\section*{Catalyst penetration depth in a narrow via}

A blind laser microvia of diameter $50\,\mu\mathrm{m}$ is dipped into a tin--palladium colloid. The particles diffuse into the hole and stick to its wall, and a stretch of wall counts as activated once it carries its full capacity of particles. We first derive the activated depth and then use it to predict the sign and size of the response when one condition of the dip is changed.

\subsection*{Premises}

\begin{enumerate}
\item The via is a straight cylinder of radius $r$ and depth $H$, with $z$ measured downward from the mouth. At time $t=0$ its wall is bare and it is filled with particle-free liquid, which stays at rest.
\item Particles move by diffusion with a constant coefficient $D$. Their number density $n(z,t)$ is taken as uniform over each cross-section, so transport is one-dimensional.
\item The mouth is held at the bath concentration, $n(0,t)=c$.
\item Adsorption is instantaneous and irreversible up to a capacity of $G$ particles per unit wall area, and stops there.
\end{enumerate}

By the second and fourth premises, free particles cannot persist in a cross-section whose wall is unsaturated. A sharp front at $z=L(t)$ therefore separates saturated wall above from bare wall and particle-free liquid below.

\subsection*{The penetration law}

Above the front the wall takes up nothing more, so
\begin{equation}
\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial z^2},\qquad n(0,t)=c,\qquad n(L,t)=0 .
\label{eq:diffusion}
\end{equation}
Advancing the front by $dL$ takes $2\pi rG\,dL$ particles, and these arrive by diffusion through the cross-section $\pi r^2$:
\begin{equation}
2\pi rG\,\frac{dL}{dt}=-\pi r^2D\left.\frac{\partial n}{\partial z}\right|_{z=L}.
\label{eq:front}
\end{equation}
A slice of thickness $dz$ holds $\pi r^2c\,dz$ particles in its liquid at the bath concentration and $2\pi rG\,dz$ on its saturated wall. Their ratio is the storage number
\begin{equation}
S=\frac{cr}{2G}.
\label{eq:S}
\end{equation}
For $S\ll1$, that is $cr\ll2G$, we drop the storage term $\partial n/\partial t$ in \eqref{eq:diffusion}. The profile is then linear, $n=c\,(1-z/L)$, and \eqref{eq:front} becomes $2G\,dL/dt=rDc/L$. Integration from $L=0$ gives
\begin{equation}
L=\left(\frac{rDc\,t}{G}\right)^{1/2}.
\label{eq:L}
\end{equation}
This holds until the front reaches the bottom, $L=H$, at the time
\begin{equation}
t_b=\frac{GH^2}{rDc}.
\label{eq:tb}
\end{equation}
With primes marking values after a change, the response of the depth is
\begin{equation}
\frac{L'}{L}=\left(\frac{r'}{r}\,\frac{D'}{D}\,\frac{c'}{c}\,\frac{t'}{t}\,\frac{G}{G'}\right)^{1/2}.
\label{eq:response}
\end{equation}
At fixed $H$ and dip time, a change that multiplies $L$ by a factor $f$ multiplies $t_b$ by $1/f^2$.

\subsection*{Keeping the storage term}

To check predictions made with \eqref{eq:response}, we also solve the problem with the storage term kept, and mark its results with a star. Equation \eqref{eq:diffusion} is satisfied by
\begin{equation}
n=c\left[1-\frac{\operatorname{erf}\bigl(z/(2\sqrt{Dt})\bigr)}{\operatorname{erf}\lambda}\right],\qquad L_*=2\lambda\sqrt{Dt},
\label{eq:similarity}
\end{equation}
with a constant $\lambda$. On substitution into \eqref{eq:front} the time cancels and leaves
\begin{equation}
S=\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\sum_{k=0}^{\infty}\frac{2^{k+1}\lambda^{2k+2}}{(2k+1)!!}=2\lambda^2+\frac43\lambda^4+\dots
\label{eq:lambda}
\end{equation}
Equation \eqref{eq:L} can be written $L^2=2SDt$, so $L_*^2/L^2=2\lambda^2/S$. Every term of the series is positive, hence $2\lambda^2<S$ and $L_*<L$. Inverting the series gives $2\lambda^2=S\,(1-S/3+\dots)$, so that
\begin{equation}
L_*=L\left(1-\frac{S}{6}+\dots\right).
\label{eq:correction}
\end{equation}
Thus \eqref{eq:L} is the limit of \eqref{eq:similarity} for small $S$, and an upper bound on the depth at any $S$.

\subsection*{The reference dip}

We model the colloid as dilute, non-interacting spheres of radius $a$ with no slip at their surface, in a Newtonian liquid of viscosity $\eta$ at temperature $T$. At saturation their projected discs cover a fraction $\theta$ of the wall. The Stokes--Einstein relation and the area per disc give
\begin{equation}
D=\frac{k_BT}{6\pi\eta a},\qquad G=\frac{\theta}{\pi a^2},
\label{eq:particles}
\end{equation}
where $k_B$ is the Boltzmann constant.

The dip lasts $300$ s at $310$ K. We assume $H=100\,\mu\mathrm{m}$, $a=2$ nm, $\theta=0.4$, $\eta=0.001$ Pa\,s and $c=200\,\mu\mathrm{m}^{-3}$. All numbers below belong to this model bath and model via.

Equation \eqref{eq:particles} gives $D=114\,\mu\mathrm{m}^2/\mathrm{s}$ and $G=0.0318\,\mathrm{nm}^{-2}$. With $r=25\,\mu\mathrm{m}$ the storage number is $S=0.0785$. The front reaches $L=73.1\,\mu\mathrm{m}$, or $L_*=72.2\,\mu\mathrm{m}$ with storage kept. The lowest part of the wall is therefore still bare when the dip ends; reaching the bottom would take $t_b=561$ s.

\subsection*{The question}

Starting each time from the reference dip, does the front move faster or slower, and by how much, after each of these changes?

\begin{enumerate}
\item The bath is diluted to half its concentration.
\item The via diameter is halved.
\item A different wall treatment lowers the saturation coverage to an assumed $\theta'=0.3$.
\item The particles merge into spheres of assumed radius $a'=3$ nm, with their total volume and $\theta$ unchanged.
\item The bath is warmed to $330$ K.
\item Weaker agitation introduces a transfer resistance at the mouth.
\item The concentration is raised tenfold.
\end{enumerate}

\subsection*{Change 1: half the concentration}

\paragraph{Reasoning.} At a given front position the gradient, and with it the supply, is halved, while the wall needs as many particles as before. Every step of the front takes twice as long. Since depth grows as the square root of time, it falls by the factor $1/\sqrt2$.

\paragraph{Calculation.} Equation \eqref{eq:L} gives $L'=51.7\,\mu\mathrm{m}$, a loss of $29$\,\%, and $t_b'=1120$ s. Concentration and time enter \eqref{eq:L} through the product $ct$, so doubling the dip time restores the reference depth.

\subsection*{Change 2: half the diameter}

\paragraph{Reasoning.} The narrower via has half as much wall to cover per unit depth, but a quarter of the cross-section through which to supply it. Supply relative to demand is halved, and the depth again falls by $1/\sqrt2$.

\paragraph{Calculation.} The result is $L'=51.7\,\mu\mathrm{m}$ and $t_b'=1120$ s. Radius and concentration enter both \eqref{eq:S} and \eqref{eq:L} as the product $cr$, so changes 1 and 2 have the same effect with storage kept as well.

If the depth $H$ is halved along with the diameter, the response of $t_b$ reverses. By \eqref{eq:tb}, $t_b$ is proportional to $(H/r)\,H$, so at fixed aspect ratio it scales with the size of the via. It drops to $280$ s, and the front reaches the bottom of this smaller via within the reference dip.

\subsection*{Change 3: lower wall capacity}

\paragraph{Reasoning.} Each ring of wall saturates after taking fewer particles and lets the later ones pass. The front goes deeper, by the factor $(\theta/\theta')^{1/2}=1.15$. The longer diffusion path lowers the flux at every instant, so the total uptake must fall.

\paragraph{Calculation.} The capacity becomes $G'=0.0239\,\mathrm{nm}^{-2}$, which gives $L'=84.5\,\mu\mathrm{m}$ and $t_b'=421$ s. The number of particles on the wall is
\begin{equation}
N=2\pi rGL=2\pi\left(r^3GDc\,t\right)^{1/2},
\label{eq:uptake}
\end{equation}
and it changes by the factor $0.866$. The via is activated to a greater depth while holding less catalyst.

\subsection*{Change 4: coarser particles}

\paragraph{Reasoning.} Three quantities change together. At fixed total particle volume $c\propto a^{-3}$, and by \eqref{eq:particles} $D\propto a^{-1}$ and $G\propto a^{-2}$. The smaller number of particles needed to cover the wall offsets two of the four powers of $a$ lost in supply. Hence $Dc/G\propto a^{-2}$ and $L\propto1/a$: the depth falls by the factor $a/a'=0.667$.

\paragraph{Calculation.} The new values are $c'=59.3\,\mu\mathrm{m}^{-3}$, $D'=75.7\,\mu\mathrm{m}^2/\mathrm{s}$ and $G'=0.0141\,\mathrm{nm}^{-2}$. They give $L'=48.8\,\mu\mathrm{m}$ and $t_b'=1262$ s. This coarsening costs more depth than dilution to half, although the bath contains as much colloidal material as before.

\subsection*{Change 5: a warmer bath}

We hold $c$, $a$ and $\theta$ fixed and take $\eta\propto\exp(E/k_BT)$, with an assumed activation energy $E=0.16$ eV.

\paragraph{Reasoning.} Adsorption is already instantaneous, so temperature acts through $D$. The thermal energy rises and the viscosity falls, and both effects deepen the front. From \eqref{eq:L} and \eqref{eq:particles},
\begin{equation}
\frac{d\ln L}{dT}=\frac{1}{2T}\left(1+\frac{E}{k_BT}\right),
\label{eq:slope}
\end{equation}
which is $1.13$\,\% per kelvin at the reference temperature. Keeping this slope over the whole interval predicts a factor $1.25$. The slope decreases as $T$ rises, so this is an upper estimate.

\paragraph{Calculation.} Integrating \eqref{eq:slope} gives
\begin{equation}
\frac{L'}{L}=\left(\frac{T'}{T}\right)^{1/2}\exp\left[\frac{E}{2k_B}\left(\frac1T-\frac1{T'}\right)\right]=1.24.
\label{eq:warm}
\end{equation}
Then $L'=90.5\,\mu\mathrm{m}$ and $t_b'=366$ s, so the front still stops short of the bottom. Because $S$ does not contain $D$, $\lambda$ is unchanged and $L_*$ grows by the same factor.

\subsection*{Changes 1 to 5 with storage kept}

For each case the table sets the factor from \eqref{eq:response} beside the one obtained by solving \eqref{eq:lambda} for $\lambda$ and inserting it in \eqref{eq:similarity}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $S$ & $L$ ($\mu$m) & $L_*$ ($\mu$m) & $L'/L$ & $L_*'/L_*$ \\
\hline
Reference & 0.0785 & 73.1 & 72.2 & 1 & 1 \\
Half concentration & 0.0393 & 51.7 & 51.4 & 0.707 & 0.712 \\
Half diameter & 0.0393 & 51.7 & 51.4 & 0.707 & 0.712 \\
Lower capacity & 0.105 & 84.5 & 83.0 & 1.155 & 1.150 \\
Coarser particles & 0.0524 & 48.8 & 48.3 & 0.667 & 0.669 \\
Warmer bath & 0.0785 & 90.5 & 89.3 & 1.237 & 1.237 \\
\hline
\end{tabular}
\end{center}

In every row $L_*$ lies below $L$, the largest gap being $1.7$\,\%. By \eqref{eq:correction} the relative difference of the two response factors is $(S-S')/6$ to first order; its largest magnitude in the table is $0.63$\,\%.

\subsection*{Change 6: a resistance at the mouth}

We replace the third premise by a transfer law: the flux density into the via is $j=k_m\,[c-n(0,t)]$, with an assumed constant coefficient $k_m=5\,\mu\mathrm{m}/\mathrm{s}$. The storage term is dropped as in \eqref{eq:L}. We write $L_m$ for the new depth and keep $L$ for the reference value.

\paragraph{Reasoning.} The mouth resistance $1/k_m$ is in series with the resistance $L_m/D$ of the liquid column. It acts like an extra length of via, $\ell=D/k_m=22.7\,\mu\mathrm{m}$, and slows the front. That extra length consumes no particles, so the front has a head start in the lengthened via and $L_m+\ell>L$. The loss of depth should lie between zero and $\ell$.

\paragraph{Calculation.} Eliminating $n(0,t)$ between the transfer law and $j=Dn(0,t)/L_m$ gives $j=Dc/(L_m+\ell)$. The front balance becomes $2G\,dL_m/dt=rDc/(L_m+\ell)$, which integrates to $L_m^2+2\ell L_m=rDct/G=L^2$. Therefore
\begin{equation}
L_m=\sqrt{L^2+\ell^2}-\ell,\qquad t_b'=t_b\left(1+\frac{2\ell}{H}\right).
\label{eq:mouth}
\end{equation}
The depth is $L_m=53.9\,\mu\mathrm{m}$, a loss of $19.3\,\mu\mathrm{m}$, within the predicted bounds, and $t_b'=815$ s. As $k_m$ grows, $L_m$ approaches $L$ from below. Agitation that acts through $k_m$ can thus recover this loss but cannot carry the front beyond the depth \eqref{eq:L}.

\subsection*{Change 7: ten times the concentration}

\paragraph{Reasoning.} Equation \eqref{eq:tb} predicts a tenfold shorter time, $t_b'=56.1$ s, so the front now reaches the bottom during the dip and the arrival time is the quantity to compare. The storage number also rises tenfold, to $0.785$, and the premise $cr\ll2G$ is no longer met. A larger share of the entering particles stays in the liquid, so the gain in speed should be less than tenfold.

\paragraph{Calculation.} Setting $L_*=H$ in \eqref{eq:similarity} gives the arrival time with storage kept,
\begin{equation}
t_*=\frac{H^2}{4\lambda^2D}=t_b\,\frac{S}{2\lambda^2}=t_b+\frac{H^2}{6D}+\dots
\label{eq:arrival}
\end{equation}
The first correction, $H^2/(6D)=14.7$ s, is independent of $c$ and does not shrink as the bath is enriched. Solving \eqref{eq:lambda} gives $t_*=575$ s for the reference bath and $t_*'=69.6$ s for the enriched one, a gain by the factor $8.27$.

The same equations give the lowest concentration that brings the front to the bottom within the reference dip. Equation \eqref{eq:tb} with $t_b=t$ yields $c=GH^2/(rDt)=374\,\mu\mathrm{m}^{-3}$. With storage kept, the condition is $\lambda=H/(2\sqrt{Dt})=0.271$, and \eqref{eq:lambda} and \eqref{eq:S} then require $c=393\,\mu\mathrm{m}^{-3}$, which is $1.96$ times the reference concentration.

The plot below shows the arrival time against the bath concentration, with $r=25\,\mu\mathrm{m}$, $H=100\,\mu\mathrm{m}$ and the reference values of $D$ and $G$ held fixed. At small $S$ the full result $t_*$ follows $t_b\propto1/c$, and the two cross the dip time of $300$ s at nearly the same concentration. As $S$ approaches and passes 1, $t_*$ falls more slowly than $t_b$, and the first correction $H^2/(6D)$ accounts for most of the gap, overestimating it somewhat.

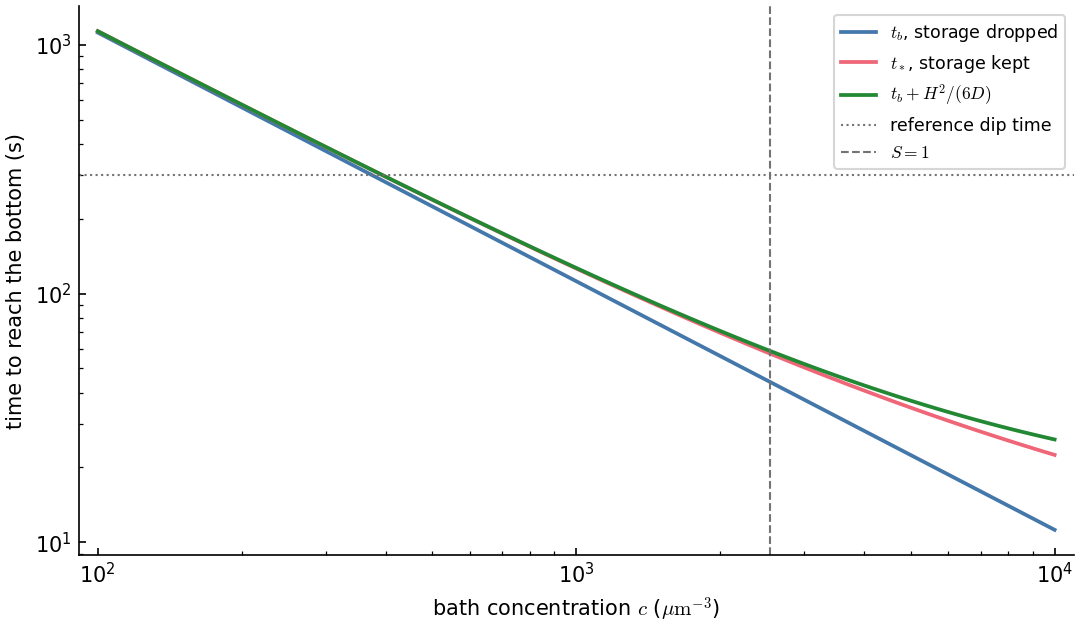

